# Crystal-field splitting beyond six neighbours: rock-salt NiO

## Premises

Gaussian units are used, with $e>0$. Energies are one-electron shifts from the free-ion d level.

1. The five d orbitals of a Ni²⁺ ion share one radial function, which vanishes for $r\ge R$, the nearest-neighbour distance. Shifts are taken to first order in the potential energy $V=\sum_j v_j$ due to the other ions.
2. Each $v_j$ is axially symmetric about the line to ion $j$ at $\mathbf R_j$. Where the integrals are evaluated, the ion is an unscreened point charge $-Z_je$, so $v_j=Z_je^2/|\mathbf r-\mathbf R_j|$.
3. The crystal is ideal rock salt with $R=a/2$ and axes along the cube edges. Neutrality gives $Z_j=+Z$ for O and $Z_j=-Z$ for Ni.
4. **The sum over $j$ stops at the six nearest neighbours.**

Assumption 4 is examined here. Premises 1–3 are kept.

## Two-centre terms for any set of neighbours

Quantise along $\mathbf R_j$. Axial symmetry makes $v_j$ diagonal, with elements $I_\sigma, I_\pi, I_\delta$ for $|m|=0,1,2$. Both orbitals sit on one atom, but they rotate as they do in a hopping integral, so the Slater–Koster table applies. For direction cosines $(\lambda,\mu,\nu)$,

$$\langle xy|v_j|xy\rangle=3\lambda^2\mu^2I_\sigma+(\lambda^2+\mu^2-4\lambda^2\mu^2)I_\pi+(\nu^2+\lambda^2\mu^2)I_\delta .$$

Add the two cyclic permutations and put $p=\lambda^2\mu^2+\mu^2\nu^2+\nu^2\lambda^2$. The trace over the $t_{2g}$ orbitals is

$$T_t=3pI_\sigma+(2-4p)I_\pi+(1+p)I_\delta .$$

The full trace is $I_\sigma+2I_\pi+2I_\delta$ in any frame, which leaves for $e_g$

$$T_e=(1-3p)I_\sigma+4pI_\pi+(1-p)I_\delta .$$

Cubic or tetrahedral symmetry keeps the doublet and the triplet degenerate and unmixed (Schur's lemma). Their shifts are therefore $\varepsilon_e=\tfrac12\sum_jT_e$ and $\varepsilon_t=\tfrac13\sum_jT_t$. The difference factorises, ion by ion:

$$\Delta=\varepsilon_e-\varepsilon_t=\frac16\sum_jK_jD_j,\qquad K=1-5p,\qquad D=3I_\sigma-4I_\pi+I_\delta . \tag{1}$$

**Point charges.** Let $u$ be the cosine of the angle between $\mathbf r$ and $\mathbf R_j$. The angular densities, normalised on $-1\le u\le1$, are

$$\rho_\sigma=\tfrac58(3u^2-1)^2,\qquad \rho_\pi=\tfrac{15}{4}u^2(1-u^2),\qquad \rho_\delta=\tfrac{15}{16}(1-u^2)^2 .$$

They obey $3\rho_\sigma-4\rho_\pi+\rho_\delta=\tfrac{15}{2}P_4(u)$ and $\rho_\sigma+2\rho_\pi+2\rho_\delta=\tfrac52$, with $P_\ell$ the Legendre polynomials. By premise 1,

$$v_j=Z_je^2\sum_{\ell}\frac{r^\ell}{R_j^{\ell+1}}P_\ell(u).$$

Orthogonality, with $\int_{-1}^1P_4^2\,du=2/9$, selects $\ell=4$ for $D$ and $\ell=0$ for the centre of gravity $\bar\varepsilon=(2\varepsilon_e+3\varepsilon_t)/5$:

$$D_j=\frac{5Z_je^2\langle r^4\rangle}{3R_j^5},\qquad \bar\varepsilon=\sum_j\frac{Z_je^2}{R_j}. \tag{2}$$

## Where the assumption enters

Equations (1) and (2) do not use assumption 4. It enters when their sums are cut. The six octahedral neighbours have $p=0$ and $K=1$, so

$$\varepsilon_e=3I_\sigma+3I_\delta,\qquad \varepsilon_t=4I_\pi+2I_\delta,\qquad \Delta_1\equiv10Dq=\frac{5Ze^2\langle r^4\rangle}{3R^5}. \tag{3}$$

In general a shell of $N$ equivalent ions contributes $wD$, with weight $w=NK/6$. On the body diagonals $p=1/3$ and $K=-2/3$. At equal charge and distance, a tetrahedron thus gives $-\tfrac49\Delta_1$ and a cube $-\tfrac89\Delta_1$.

Every shell carries the same moment $\langle r^4\rangle$. The omitted terms stand to the kept one in ratios fixed by geometry, and a more compact d orbital does not reduce these ratios.

## First correction: the twelve Ni neighbours

The second shell lies along $\langle110\rangle$ at distance $\sqrt2R$. Here $p=1/4$, $K=-1/4$ and $w=-1/2$. For any axial potentials, with primes marking second-shell integrals,

$$\Delta=(3I_\sigma-4I_\pi+I_\delta)-\tfrac12\,(3I'_\sigma-4I'_\pi+I'_\delta).$$

For point charges the sign of the charge is reversed, and (2) gives $D'=-\Delta_1/2^{5/2}$. The correction is

$$\frac{\delta\Delta}{\Delta_1}=\left(-\frac12\right)\left(-\frac1{2^{5/2}}\right)=\frac1{8\sqrt2}, \tag{4}$$

or +8.84%. The cations lie along the lobes of the $t_{2g}$ orbitals and attract the electron. They lower $t_{2g}$ relative to $e_g$ and so add to the splitting made by the anions.

## All shells

Write the sites as $\mathbf R_j=R\,\mathbf n$, with integer $\mathbf n=(n_1,n_2,n_3)\neq0$ and $n=|\mathbf n|$. Define $s_{\mathbf n}=(-1)^{n_1+n_2+n_3+1}$, which is $+1$ on O and $-1$ on Ni. Then

$$\Delta=F\Delta_1,\qquad F=\frac16\sum_{\mathbf n\ne0}\frac{s_{\mathbf n}K(\hat{\mathbf n})}{n^5}. \tag{5}$$

Since $|K|\le1$ and the number of sites grows as $n^2\,dn$, the series converges absolutely. A shell contributes $f=s\,w/n^5$.

| Shell | Ions | $w$ | $f$ | Running sum |
|---|---|---|---|---|
| (1,0,0) | 6 O | $1$ | 1 | 1 |
| (1,1,0) | 12 Ni | $-1/2$ | 0.0884 | 1.0884 |
| (1,1,1) | 8 O | $-8/9$ | -0.0570 | 1.0314 |
| (2,0,0) | 6 Ni | $1$ | -0.0312 | 1.0001 |
| (2,1,0) | 24 O | $4/5$ | 0.0143 | 1.0144 |
| (2,1,1) | 24 Ni | $-1$ | 0.0113 | 1.0258 |

The third and fourth shells nearly cancel the second, and the next two raise the sum again. Equation (4) by itself therefore does not fix the size of the full correction.

**Ewald summation.** The function $h(\mathbf n)=n^4K(\hat{\mathbf n})$ is a homogeneous harmonic polynomial of degree 4. The summand of (5) is $s_{\mathbf n}h/n^9$. Insert

$$\frac1{n^9}=\frac{\pi^{9/2}}{\Gamma(9/2)}\int_0^\infty t^{7/2}e^{-\pi tn^2}\,dt$$

and split the integral at $t=1$. The part $t>1$ is an upper incomplete gamma function.

For $t<1$ use Poisson summation; the origin may be included because $h(0)=0$. With kernel $e^{-2\pi i\mathbf k\cdot\mathbf n}$, the Fourier transform of $h(\mathbf n)e^{-\pi tn^2}$ is $t^{-11/2}h(\mathbf k)e^{-\pi k^2/t}$ (Hecke's identity for harmonic polynomials). The factor $s_{\mathbf n}$ supplies an overall minus sign and moves the reciprocal points to those $\mathbf k$ whose three components are half-odd integers. The remaining integral is $\int_0^1t^{-2}e^{-\pi k^2/t}dt=e^{-\pi k^2}/(\pi k^2)$. Hence

$$F=\sum_{\text{shells}}f\,\frac{\Gamma(9/2,\pi n^2)}{\Gamma(9/2)}-\frac{\pi^{7/2}}{6\,\Gamma(9/2)}\sum_{\mathbf k}k^2K(\hat{\mathbf k})\,e^{-\pi k^2}. \tag{6}$$

Both sums have Gaussian decay. The six tabulated shells and the three reciprocal shells with $k^2\le19/4$ give $F$ = 1.02245. Direct summation of (5) over the cube $|n_i|\le5$ gives 1.02245.

The ratio $\Delta/\Delta_1$, with the sum (5) restricted to $n\le n_c$, is plotted against the cut-off radius $n_c$; it depends on the geometry alone. It jumps to 1.0884 at the second shell, well above the Ewald value, and falls back almost to 1 at the fourth. The more distant shells leave only small oscillations about $F$ = 1.0225.

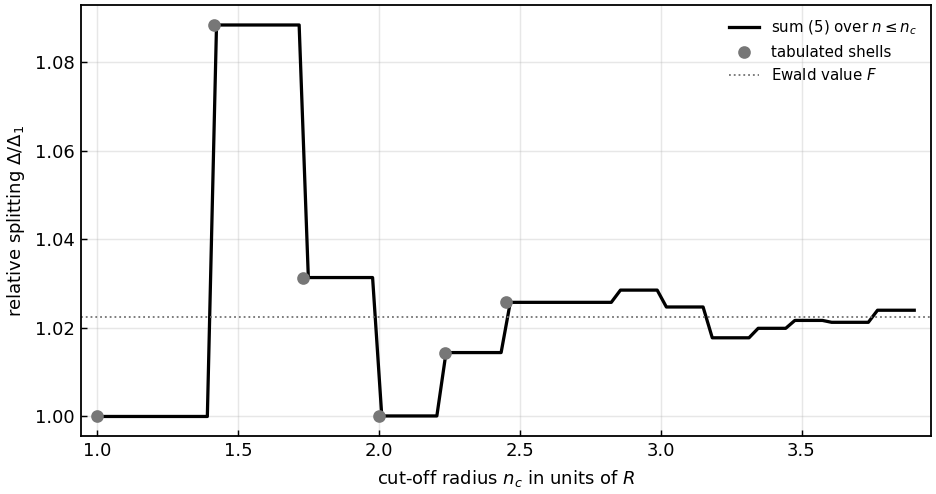

**Centre of gravity.** By (2), $\bar\varepsilon=MZe^2/R$ with $M=\sum_{\mathbf n\neq0}s_{\mathbf n}/n$. Assumption 4 sets $M=6$, and the second shell adds $-12/\sqrt2$. The full series is not absolutely convergent. Its value is defined here by the same splitting, applied to $1/n=\int_0^\infty t^{-1/2}e^{-\pi tn^2}dt$:

$$M=2+\sum_{\mathbf n\ne0}s_{\mathbf n}\frac{\operatorname{erfc}(\sqrt\pi\,n)}{n}-\sum_{\mathbf k}\frac{e^{-\pi k^2}}{\pi k^2}. \tag{7}$$

The constant 2 comes from removing the origin. The same shells give $M$ = 1.7476, the Madelung constant of rock salt.

## Size in NiO

The lattice constant is $a$ = 4.171 Å (compiled value, Liu 2019), so $R$ = 2.0855 Å. Take an assumed charge $Z$ = 2 and an assumed moment $\langle r^4\rangle$ = 0.25 Å⁴. The energies below belong to this point-charge model.

| Ions included | $\Delta$ (meV) | $\bar\varepsilon$ (eV) |
|---|---|---|
| Six O | 304.2 | 82.9 |
| Six O and twelve Ni | 331.1 | -34.3 |
| Whole lattice | 311.0 | 24.1 |

- The first correction raises the splitting by 26.9 meV. The whole lattice beyond the octahedron raises it by 6.8 meV, or 2.2%. Stopping at the second shell overstates the correction by a factor of 3.9.
- The centre of gravity falls to 0.291 of its six-neighbour value. Stopping at the second shell gives it the wrong sign.
- The ratios $F$ and $M/6$ are independent of $Z$, $a$ and $\langle r^4\rangle$, so they hold for any choice of the assumed parameters within premises 1–3.
- A six-neighbour model reproduces the lattice splitting with the charge $FZ$, here 2.04, and the lattice centre of gravity with $MZ/6$, here 0.583. At fixed $R$ and $\langle r^4\rangle$, no single effective charge reproduces both.